Appendix. Coupling and solvent response inferred from an electron transfer under an ionic liquid

A.1 Model and readings

An ionic liquid gates an oxide film. An electron passes irreversibly from a donor trap to an acceptor trap at the oxide surface. All quantities below belong to this model system. The energy gap X is the energy of the state with the electron on the acceptor minus that with the electron on the donor, at fixed positions of the ions. Before transfer, X is a classical stationary Gaussian variable with mean λ + ΔG and variance 2λkT, where λ is the reorganisation energy and ΔG the reaction free energy, negative for a downhill step. The normalised autocorrelation function of its fluctuations is the solvation function

S(t) = exp[−(t/τ)^β], 0 < β ≤ 1.

The temperature is 300 K. The assumed energies are λ = 0.9 eV and ΔG = −0.5 eV, both taken without error. The following readings were made for this exercise and rounded as data are:

S(20 ps) = 0.73
S(100 ps) = 0.49
S(400 ps) = 0.24
mean survival time of the electron on the donor, M = 2.50 ns

The standard errors are 0.01 for each S and 0.05 ns for M, and the errors are independent. Sought are β, τ and the electronic coupling V.

A.2 Mean survival time

To lowest order in V, an electron at gap X transfers at the rate (2πV²/ħ) δ(X). Averaging over the equilibrium density p(X) gives the nonadiabatic rate constant

k_NA = (2πV²/ħ) (4πλkT)^(−1/2) exp(−B), (1)
B = ΔG*/kT = (λ + ΔG)²/(4λkT). (2)

Here ΔG* is the activation free energy, and B = 1.72.

Let R(t) be the density of finding X = 0 a time t after X = 0, divided by p(0). In units of the standard deviation, the crossing point lies at a distance a from the mean, with a² = 2B. Two values of X a time t apart have the joint Gaussian density with correlation S. Its value with both at the crossing point, divided by p(0)², is

R = (1 − S²)^(−1/2) exp[2SB/(1 + S)]. (3)

The decoupling premise is that the return to X = 0 after a crossing does not depend on the path before that crossing. Transfers at earlier times t′ then deplete the flux j(t) into the acceptor according to

j(t) = k_NA − k_NA ∫₀ᵗ R(t − t′) j(t′) dt′.

Write R = 1 + Φ. The survival probability is Q(t) = 1 − ∫₀ᵗ j dt′, so that

j(t) = k_NA Q(t) − k_NA ∫₀ᵗ Φ(t − t′) j(t′) dt′.

Integrate over all t. Every electron finally transfers, so j integrates to 1, while Q integrates to M. With the rate constant defined by k = 1/M,

1/k = M = 1/k_NA + D, D = ∫₀^∞ {(1 − S²)^(−1/2) exp[2SB/(1 + S)] − 1} dt. (4)

The solvent-controlled time D does not contain V. For β = 1 and B = 0 it equals τ ln 2.

A.3 Which relaxation time matters

Mehler's formula expands (3) in powers of S:

Φ = Σ cₙSⁿ, n ≥ 1, cₙ = Hₙ(√B)²/(2ⁿ n!), (5)

with Hₙ the physicists' Hermite polynomials. Since Sⁿ = exp[−n(t/τ)^β], integration term by term gives

D = τ_m Σ cₙ n^(−1/β), τ_m = ∫₀^∞ S dt = τ Γ(1 + 1/β). (6)

No cₙ is negative. For β < 1 and B > 0, D is therefore smaller than for an exponential solvent with the same mean time τ_m, where the sum is Σ cₙ/n.

As B → ∞, times with 1 − S of order 1/B dominate (4). There 1 − S² → 2(1 − S) and 2S/(1 + S) → 1 − (1 − S)/2. A finite sum S = Σ aᵢ exp(−t/τᵢ), with positive aᵢ adding up to 1, starts as 1 − t/τ_s and gives

D → τ_s (π/B)^(1/2) exp(B), 1/τ_s = Σ aᵢ/τᵢ.

The initial slope sets this limit, not the mean time Σ aᵢτᵢ. For β < 1 the stretched exponential has an infinite initial slope, so no τ_s exists. Inserting 1 − S → (t/τ)^β gives instead

D → τ exp(B) Γ(1/β − 1/2) (2/B)^(1/β − 1/2)/(√2 β). (7)

At the present B the full integral (4) is used.

A.4 Inversion

Let t₁ = 20 ps and t₂ = 400 ps, with readings S₁ and S₂. Define Lᵢ = −ln Sᵢ, ℓᵢ = ln Lᵢ and Λ = ln(t₂/t₁). Since ℓᵢ = β ln(tᵢ/τ),

β = (ℓ₂ − ℓ₁)/Λ = 0.505,
τ = t₂ L₂^(−1/β) = 197.7 ps.

The reading at 100 ps was not used. The fitted function gives 0.492 there, which agrees with the reading within its standard error.

With y = (t/τ)^β, the integral (4) becomes

D = (τ/β) ∫₀^∞ y^(1/β − 1) Φ dy, S = exp(−y), (8)

and yields D = 1.74 ns. The remainder is 1/k_NA = M − D = 0.76 ns. Equation (1) then gives

V = {ħ (4πλkT)^(1/2) exp(B)/[2π(M − D)]}^(1/2) = 0.64 meV. (9)

An exponential solvent with the same τ_m would have D = 2.91 ns. This exceeds M, so at the central readings V² would come out negative.

Compared with an exponential solvent of the same τ_m, whose mean survival time stays above the reading M however strong the coupling, the stretched solvent reaches M at the inferred V. The figure shows 1/k_NA + D from (4) for both solvents against V, with T = 300 K, λ = 0.9 eV, ΔG = −0.5 eV and the fitted β and τ held fixed. The nonadiabatic term 1/k_NA alone would meet M at a smaller V.

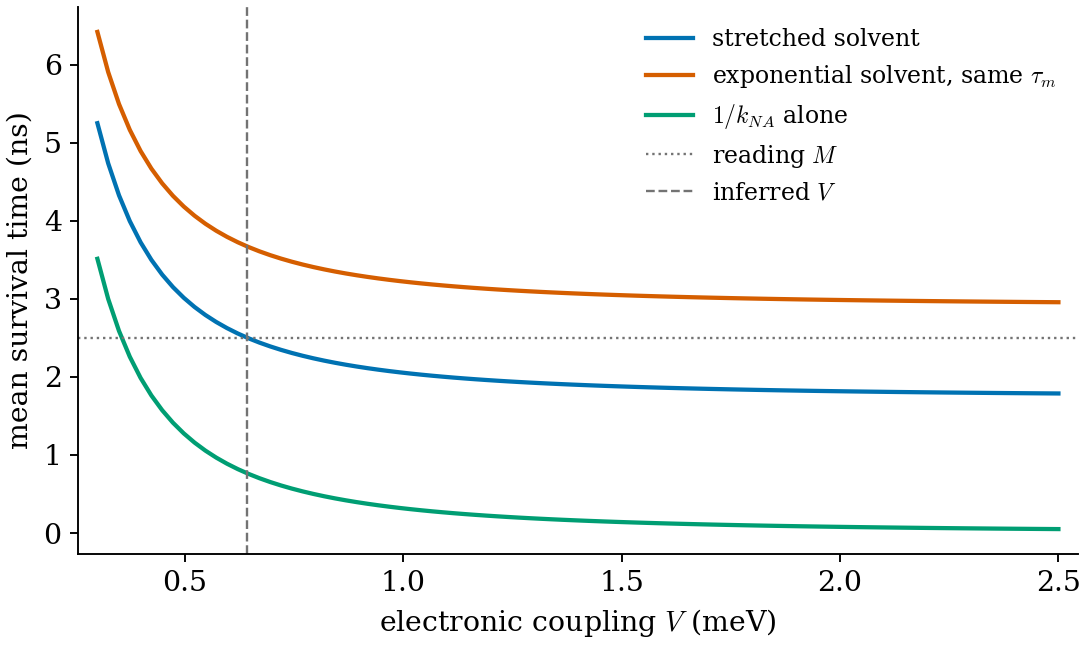

A.5 How the errors carry through

To first order, an error δSᵢ changes ℓᵢ by δℓᵢ = −δSᵢ/(SᵢLᵢ). The standard error of ℓᵢ is therefore uᵢ = σ_S/(SᵢLᵢ), where σ_S is that of S. Varying ℓᵢ = β ln(tᵢ/τ) at both times and solving for the parameters gives

δβ = (δℓ₂ − δℓ₁)/Λ,
δ ln τ = −[ln(t₂/τ) δℓ₁ + ln(τ/t₁) δℓ₂]/(βΛ).

Hence β = 0.505 ± 0.017 and τ = 197.7 ± 9.6 ps. Both errors come from the same two readings, so D must be varied with respect to the readings themselves. Differentiating (8) at fixed τ gives

g = ∂ ln D/∂β = −(1 + ⟨ln y⟩/β)/β,

where ⟨ln y⟩ is the average with weight y^(1/β − 1) Φ. Here g = −2.69. Combining the variations,

δD/D = p₁ δℓ₁ + p₂ δℓ₂,
p₁ = −[ln(t₂/τ)/β + g]/Λ = 0.431,
p₂ = −[ln(τ/t₁)/β − g]/Λ = −2.41.

The standard error of D is

σ_D = D [(p₁u₁)² + (p₂u₂)²]^(1/2) = 0.13 ns.

Because V varies as (M − D)^(−1/2), and M and D have independent errors,

σ_V/V = (σ_M² + σ_D²)^(1/2)/[2(M − D)] = 0.089. (10)

The difference M − D in the denominator magnifies the error as D approaches M. In these data σ_D exceeds σ_M, and the later reading S₂ contributes more to σ_D than S₁ does. Of the three readings that enter V, a more precise S₂ would therefore reduce the error of V the most.

Result: β = 0.505 ± 0.017, τ = 197.7 ± 9.6 ps and V = 0.64 ± 0.06 meV. These values hold for the assumed λ and ΔG, a Gaussian gap, lowest order in V at the crossing, irreversible transfer and the decoupling premise.